\section*{Frequency-collision yield for spins with random resonance frequencies}

\subsection*{1. Premises and conventions}

$N\ge 2$ electron spins share one microwave drive. All frequencies are ordinary frequencies (cycles per second), not angular ones.

\begin{enumerate}
\item Spin $i$ has the resonance frequency
\begin{equation}
f_i = F+\sigma_f\,x_i ,\qquad i=1,\dots,N, \label{eq:model}
\end{equation}
where the $x_i$ are independent normal variables of mean 0 and variance 1. The offset $F$ is common to all spins.
\item Spins $i$ and $j$ collide if $|f_i-f_j|<\delta$. Every pair counts, wherever the two spins sit in the array.
\item The yield $Y$ is the probability that a device has no colliding pair.
\end{enumerate}

Two origins of the spread lead to \eqref{eq:model}. With $hf_i=g_i\mu_B B_i$, where $B_i$ is the field component along the quantisation axis:
\begin{equation}
\sigma_f=\frac{\mu_B B\,\sigma_g}{h}\quad(\text{equal fields, random } g_i),
\qquad
\sigma_f=\frac{g\mu_B\,\sigma_B}{h}\quad(\text{equal } g,\ \text{random } B_i). \label{eq:origin}
\end{equation}
Here $\sigma_g$ and $\sigma_B$ are the standard deviations of independent Gaussian $g$-factors and fields. The collision statistics depend on $\sigma_f$ and not on its origin.

The offset $F$ cancels in every difference $f_i-f_j$. The remaining parameters are $N$ and
\begin{equation}
s=\frac{\delta}{\sigma_f}.
\end{equation}

\subsection*{2. One pair}

The difference $u=x_i-x_j$ of two independent normal variables is normal, with mean 0 and variance $1+1=2$. Its density is $e^{-u^2/4}/(2\sqrt\pi)$. The collision probability of one pair is therefore
\begin{equation}
p=\int_{-s}^{s}\frac{e^{-u^2/4}}{2\sqrt\pi}\,du
=\operatorname{erf}\!\left(\frac{s}{2}\right). \label{eq:p}
\end{equation}
Since $1-u^2/4\le e^{-u^2/4}\le 1$, integration gives
\begin{equation}
\frac{s}{\sqrt\pi}\left(1-\frac{s^2}{12}\right)\le p\le\frac{s}{\sqrt\pi}. \label{eq:pbound}
\end{equation}
For $s\ll1$ this is $p\simeq\delta/(\sqrt\pi\,\sigma_f)$.

\subsection*{3. Expected number of collisions}

Assign to each pair an indicator, equal to 1 if the pair collides and 0 otherwise. Each indicator has mean $p$, and there are $N(N-1)/2$ pairs. Expectation is linear whether or not the indicators are independent, so the expected number of colliding pairs is
\begin{equation}
\mu=\frac{N(N-1)}{2}\operatorname{erf}\!\left(\frac{\delta}{2\sigma_f}\right). \label{eq:mu}
\end{equation}
Define
\begin{equation}
\boxed{\;\lambda=\frac{N(N-1)\,\delta}{2\sqrt\pi\,\sigma_f}\;} \label{eq:lambda}
\end{equation}
By \eqref{eq:pbound}, $\lambda(1-s^2/12)\le\mu\le\lambda$. Hence $\mu\simeq\lambda$ for $\delta\ll\sigma_f$.

\subsection*{4. The yield as an ordered integral}

Pairs that share a spin have correlated differences: the covariance of $x_1-x_2$ and $x_1-x_3$ is the variance of $x_1$, which is 1. Multiplying the factors $1-p$ of all pairs is therefore not justified. Ordering the frequencies avoids that step.

Let $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$. No pair collides if and only if, after sorting, all neighbouring gaps are at least $s$. The $N!$ orderings are equally probable, so
\begin{equation}
Y=N!\int_{x_{k+1}-x_k\ge s}\ \prod_{k=1}^{N}\varphi(x_k)\,dx_k . \label{eq:ordered}
\end{equation}
Remove the gaps by the shift
\begin{equation}
x_k=y_k+a_k s,\qquad a_k=k-\frac{N+1}{2}. \label{eq:shift}
\end{equation}
Because $a_{k+1}-a_k=1$, the domain becomes $y_1\le y_2\le\dots\le y_N$. The Jacobian is 1. The exponent of the integrand becomes
\begin{equation}
-\frac12\sum_k (y_k+a_ks)^2
=-\frac12\sum_k y_k^2-s\sum_k a_k y_k-\frac{s^2}{2}\sum_k a_k^2 .
\end{equation}
The last sum is
\begin{equation}
\sum_{k=1}^{N}a_k^2=\frac{N(N^2-1)}{12}. \label{eq:a2}
\end{equation}
With
\begin{equation}
b=\frac{N(N^2-1)}{24}\,s^2 \label{eq:b}
\end{equation}
the integral \eqref{eq:ordered} turns into an average over $N$ independent standard normal variables $y_i$, whose sorted values are $y_{(1)}\le\dots\le y_{(N)}$:
\begin{equation}
Y=e^{-b}\,\bigl\langle e^{-sA}\bigr\rangle,\qquad A=\sum_{k=1}^{N}a_k\,y_{(k)} . \label{eq:avg}
\end{equation}

\subsection*{5. The mean of $A$}

Write the sum of all pair distances in sorted order. The value $y_{(k)}$ enters with a plus sign in the $k-1$ pairs where it is the larger member, and with a minus sign in the $N-k$ pairs where it is the smaller. Its net coefficient is $2k-N-1=2a_k$. Thus
\begin{equation}
A=\frac12\sum_{i<j}|y_i-y_j| . \label{eq:A}
\end{equation}
For one pair,
\begin{equation}
\langle|y_i-y_j|\rangle=2\int_0^\infty u\,\frac{e^{-u^2/4}}{2\sqrt\pi}\,du=\frac{2}{\sqrt\pi}.
\end{equation}
Summing over $N(N-1)/2$ pairs gives
\begin{equation}
s\langle A\rangle=\frac{s}{2}\cdot\frac{N(N-1)}{2}\cdot\frac{2}{\sqrt\pi}=\lambda . \label{eq:meanA}
\end{equation}
The number $\lambda$ of \eqref{eq:lambda} is thus also the mean of $sA$ in \eqref{eq:avg}.

\subsection*{6. Lower and upper bound}

\textbf{Lower bound.} The exponential is convex, so Jensen's inequality gives $\langle e^{-sA}\rangle\ge e^{-s\langle A\rangle}=e^{-\lambda}$. Hence $Y\ge e^{-\lambda-b}$.

\textbf{Upper bound.} Within one ordering of the $y_i$, $A$ is linear, and its gradient is a permutation of $(a_1,\dots,a_N)$. The squared length of the gradient is
\begin{equation}
L^2=\sum_k a_k^2=\frac{N(N^2-1)}{12}
\end{equation}
in every ordering. By \eqref{eq:A}, $A$ is continuous where orderings meet. A straight segment between two points can be cut into finitely many pieces, each within one ordering, and on each piece $A$ changes by at most $L$ times the length. So $A$ is Lipschitz with constant $L$.

The Gaussian concentration inequality states that, for a function $A$ of independent standard normal variables with Lipschitz constant $L$ and for any real $t$,
\begin{equation}
\bigl\langle e^{t(A-\langle A\rangle)}\bigr\rangle\le e^{t^2L^2/2}.
\end{equation}
Set $t=-s$. Then $s^2L^2/2=b$, and
\begin{equation}
\langle e^{-sA}\rangle\le e^{-\lambda+b}.
\end{equation}
The prefactor $e^{-b}$ in \eqref{eq:avg} cancels the term $b$, so $Y\le e^{-\lambda}$.

Together:
\begin{equation}
\boxed{\;e^{-\lambda-b}\le Y\le e^{-\lambda}\;} \label{eq:bracket}
\end{equation}

\subsection*{7. The sparse-collision yield}

From \eqref{eq:bracket}, the relative amount by which $e^{-\lambda}$ exceeds the yield obeys
\begin{equation}
0\le 1-\frac{Y}{e^{-\lambda}}\le 1-e^{-b}\le b .
\end{equation}
Therefore
\begin{equation}
\boxed{\;Y\simeq\exp\!\left[-\frac{N(N-1)\,\delta}{2\sqrt\pi\,\sigma_f}\right]\quad\text{for}\quad \frac{N(N^2-1)}{24}\,\frac{\delta^2}{\sigma_f^2}\ll1\;} \label{eq:result}
\end{equation}
Eliminating $s$ between \eqref{eq:lambda} and \eqref{eq:b} gives
\begin{equation}
b=\frac{\pi(N+1)}{6N(N-1)}\,\lambda^2 . \label{eq:blambda}
\end{equation}
Two limits follow.
\begin{itemize}
\item Fixed $N$, $\delta/\sigma_f\to0$: both $\lambda$ and $b$ vanish, and $Y=1-\lambda+O(s^2)$.
\item Fixed $\lambda$, $N\to\infty$: $b\to0$, so $Y\to e^{-\lambda}$ even when $\lambda$ is not small. Here $\delta/\sigma_f$ falls as $1/[N(N-1)]$.
\end{itemize}

\textbf{Check for $N=2$.} Here $A=|y_1-y_2|/2$ and $b=s^2/4$. Completing the square in \eqref{eq:avg} gives
\begin{equation}
Y=e^{-s^2/4}\int_0^\infty\frac{e^{-su/2-u^2/4}}{\sqrt\pi}\,du
=\operatorname{erfc}\!\left(\frac{s}{2}\right)=1-p,
\end{equation}
in agreement with \eqref{eq:p}.

\subsection*{8. Collision window for a required yield}

Let the required yield be $Y_*<1$, and set $\ell=\ln(1/Y_*)$, $c_1=N(N-1)/(2\sqrt\pi)$ and $c_2=N(N^2-1)/24$. Then $\lambda=c_1s$ and $b=c_2s^2$.

The upper bound in \eqref{eq:bracket} makes $c_1s\le\ell$ necessary:
\begin{equation}
\delta\le\delta_{\rm nec}=\frac{\ell}{c_1}\,\sigma_f . \label{eq:nec}
\end{equation}
The lower bound makes $c_1s+c_2s^2\le\ell$ sufficient. Taking the positive root of the quadratic and rationalising,
\begin{equation}
\delta\le\delta_{\rm suf}=\frac{2\ell}{c_1+\sqrt{c_1^2+4c_2\ell}}\,\sigma_f . \label{eq:suf}
\end{equation}

\subsection*{9. Illustration: six Si/SiGe spins}

The model device has $N=$ 6 spins in Si/SiGe dots. The spin frequencies are assumed to have independent Gaussian deviations with $\sigma_f=$ 50 MHz, caused by random local fields. The collision window is assumed to be $\delta=$ 1 MHz. With an assumed common $g=$ 2, relation \eqref{eq:origin} converts the frequency spread into a field spread $\sigma_B=$ 1.79 mT.

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
pair collision probability $p$, \eqref{eq:p} & 1.13\,\% \\
expected collisions $\lambda$, \eqref{eq:lambda} & 0.169 \\
bound $b$ on the relative excess, \eqref{eq:b} & 0.350\,\% \\
lower bound $e^{-\lambda-b}$ & 0.841 \\
yield from quadrature of \eqref{eq:ordered} & 0.843 \\
sparse-collision yield $e^{-\lambda}$ & 0.844
\end{tabular}
\end{center}

The quadrature applies the trapezoidal rule in the shifted variables \eqref{eq:shift} with two step lengths and extrapolates to zero step. Its value lies between the two bounds.

How closely do the two bounds fix the yield as the collision window grows? The plot shows $e^{-\lambda}$ and $e^{-\lambda-b}$ against $\delta$ for $N=$ 6 spins and $\sigma_f=$ 50 MHz; the exact yield lies between the curves. They nearly coincide at the assumed window of 1 MHz and separate visibly at larger windows, where the yield itself has dropped well below 1.

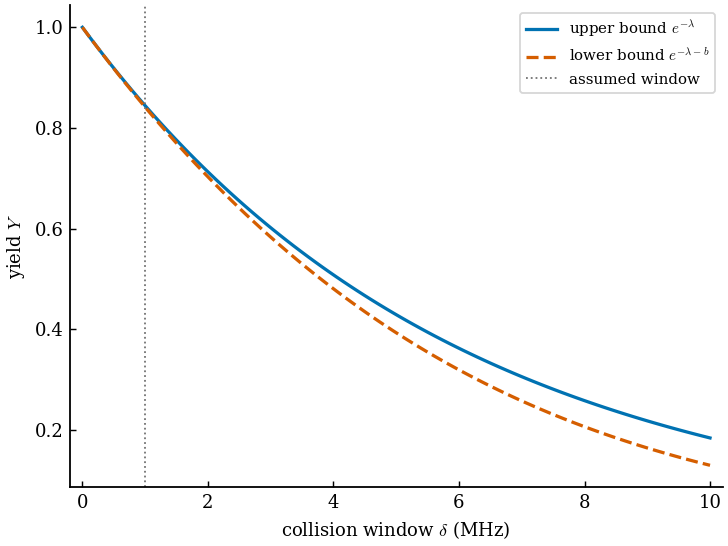

For a required yield $Y_*=$ 0.95, \eqref{eq:nec} and \eqref{eq:suf} give $\delta_{\rm nec}=$ 303 kHz and $\delta_{\rm suf}=$ 301 kHz. The assumed window exceeds $\delta_{\rm nec}$, so this model device misses the required yield. At the same window and spin number, \eqref{eq:nec} requires a spread of at least 165 MHz.